Dear colleague,

Your plot of squared crater diameter against the logarithm of pulse energy rests on a local threshold: whether a point ablates depends on the fluence at that point alone. Here is what changes when the excited carriers move sideways before the damage is decided.

**Where locality enters**

Let $w$ be the $1/e^2$ intensity radius on the surface, at normal incidence, with one pulse of energy $E$ per fresh site. The incident fluence is

$$F(r)=F_0\,e^{-2r^2/w^2},\qquad F_0=\frac{2E}{\pi w^2}.$$

Locality puts the crater rim at $F(D/2)=F_{\rm th}$, so that for $F_0\ge F_{\rm th}$

$$D^2=2w^2\ln\frac{F_0}{F_{\rm th}}.$$

The slope against $\ln E$ is $2w^2$. The line reaches $D=0$ at $E_0=\pi w^2F_{\rm th}/2$, which gives the threshold.

**Dropping it**

At 1030 nm the photon energy is 1.20 eV. The gap of GaAs is 1.42 eV at 300 K (compiled value, Wing 2021), so one photon falls short of it and two exceed it. I therefore take a model in which two-photon absorption creates the carriers, with these premises:

- The pulse has the same temporal shape at every radius. Its depletion and spreading inside the material and changes of reflectivity are neglected, so the intensity inside is a fixed fraction of the incident intensity, the same at all radii and depths. The initial carrier density is then proportional to $F(r)^2$ and independent of depth.
- Generation is instantaneous. Your 300 fs pulse lasts 3.0 % of the decision time assumed below.
- The carriers diffuse with a constant diffusivity $D_a$, and their losses are linear in density and the same at every radius.
- A point ablates if its surface density exceeds a critical value at a decision time $t_d$.

I define $F_{\rm th}$ as the fluence at which a laterally uniform beam just meets this last condition. Depth transport and losses multiply the density by the same factor at all radii, so they are contained in $F_{\rm th}$.

Without lateral diffusion, the rim condition is $F(r)^2=F_{\rm th}^2$. This is the local rule again: two-photon absorption by itself changes neither the slope nor the threshold.

With lateral diffusion, the initial profile $e^{-4r^2/w^2}$ spreads as a two-dimensional Gaussian. At $t_d$ it has become

$$\frac{1}{1+s}\exp\!\left[-\frac{4r^2}{w^2(1+s)}\right],\qquad s=\frac{16D_at_d}{w^2}.$$

The rim now satisfies

$$\frac{F_0^2}{1+s}\exp\!\left[-\frac{D^2}{w^2(1+s)}\right]=F_{\rm th}^2 .$$

Taking the logarithm gives

$$D^2=2w^2(1+s)\left[\ln\frac{F_0}{F_{\rm th}}-\tfrac12\ln(1+s)\right],$$

for $F_0\ge F_{\rm th}\sqrt{1+s}$. To first order in $s$,

$$D^2\simeq 2w^2\ln\frac{F_0}{F_{\rm th}}+s\,w^2\left[2\ln\frac{F_0}{F_{\rm th}}-1\right].$$

At this order, diffusion shrinks craters with $F_0<\sqrt e\,F_{\rm th}$ and enlarges those above. The wings gain carriers while the centre loses them.

**What your fit would report**

The full expression is still linear in $\ln E$, so a straight plot does not establish locality. Its slope returns a radius $w_{\rm fit}$ with

$$w_{\rm fit}^2=w^2(1+s)=w^2+16D_at_d,$$

and the line reaches zero at $E_0=\tfrac{\pi}{2}w^2F_{\rm th}\sqrt{1+s}$. The inferred threshold depends on which radius you divide by:

$$F_{\rm slope}=\frac{2E_0}{\pi w_{\rm fit}^2}=\frac{F_{\rm th}}{\sqrt{1+s}},\qquad
F_{\rm beam}=\frac{2E_0}{\pi w^2}=F_{\rm th}\sqrt{1+s}.$$

The first uses the radius from the slope, the second a radius measured independently on the beam. To first order their relative errors are $-s/2$ and $+s/2$.

**How large it is**

For the model I assume $D_a=$ 20 cm²/s, $t_d=$ 10 ps and three beam radii:

| Assumed $w$ (µm) | $s$ | Excess of $w_{\rm fit}$ (%) | $F_{\rm slope}$ too low by (%) | $F_{\rm beam}$ too high by (%) |
|---|---|---|---|---|
| 2 | 0.0800 | 3.92 | 3.77 | 3.92 |
| 5 | 0.0128 | 0.638 | 0.634 | 0.638 |
| 10 | 0.00320 | 0.160 | 0.160 | 0.160 |

At $w=$ 10 µm and an assumed $F_0/F_{\rm th}=$ 3, the first-order term changes $D^2$ by 0.174 %. These are the model's numbers; they scale with the product $D_at_d$, which the gap of GaAs does not fix.

The plot below shows $D^2/w^2$ from the full expression against $F_0/F_{\rm th}$ on a logarithmic axis, with the same $D_a$ and $t_d$, for $w=$ 2 µm and for a still tighter assumed focus of 1 µm, beside the local rule. Above its onset each line is straight; with diffusion it starts at a higher fluence, rises more steeply and crosses the local line.

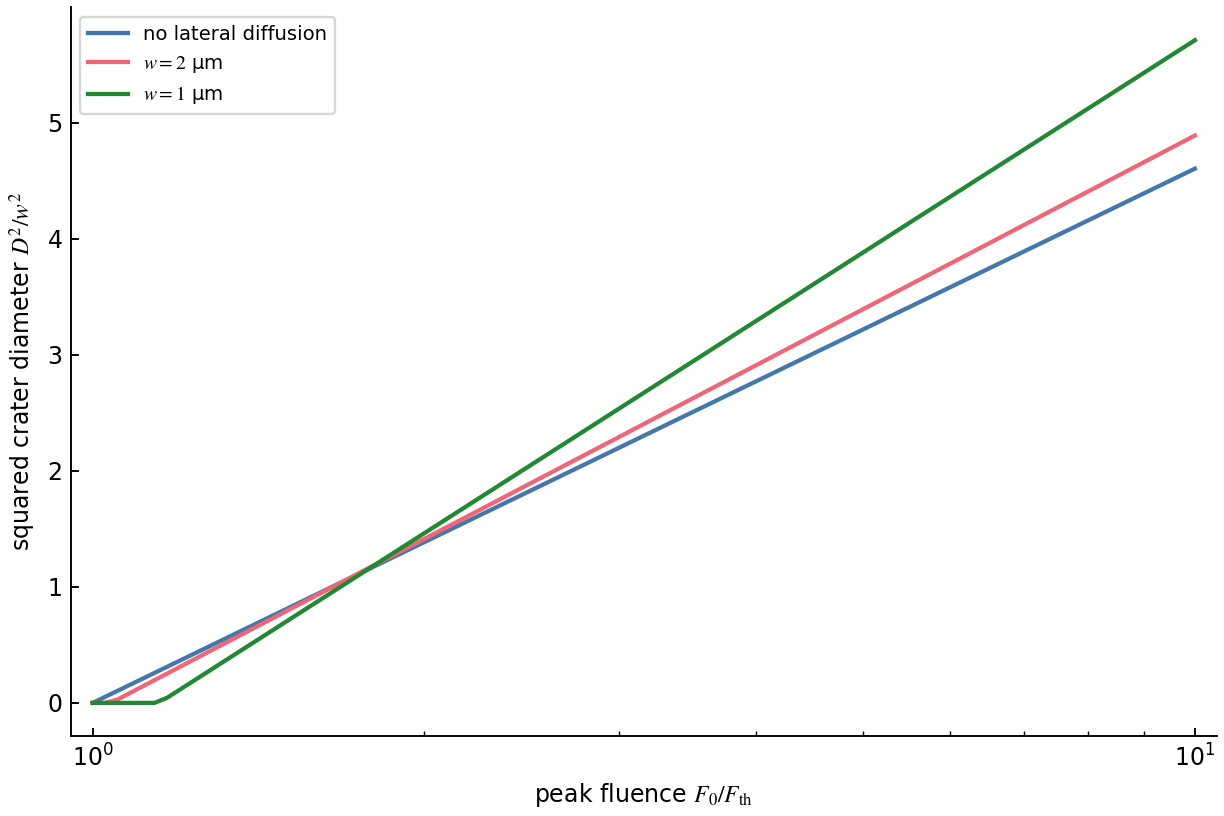

To test for the effect, measure $w$ on the beam for several spot sizes and compare it with the radius from the slope: in this model $w_{\rm fit}^2-w^2=16D_at_d$ is the same for every spot size, here 0.320 µm². And if the two thresholds differ for this reason, their geometric mean removes the error to all orders in $s$:

$$\sqrt{F_{\rm slope}F_{\rm beam}}=F_{\rm th}.$$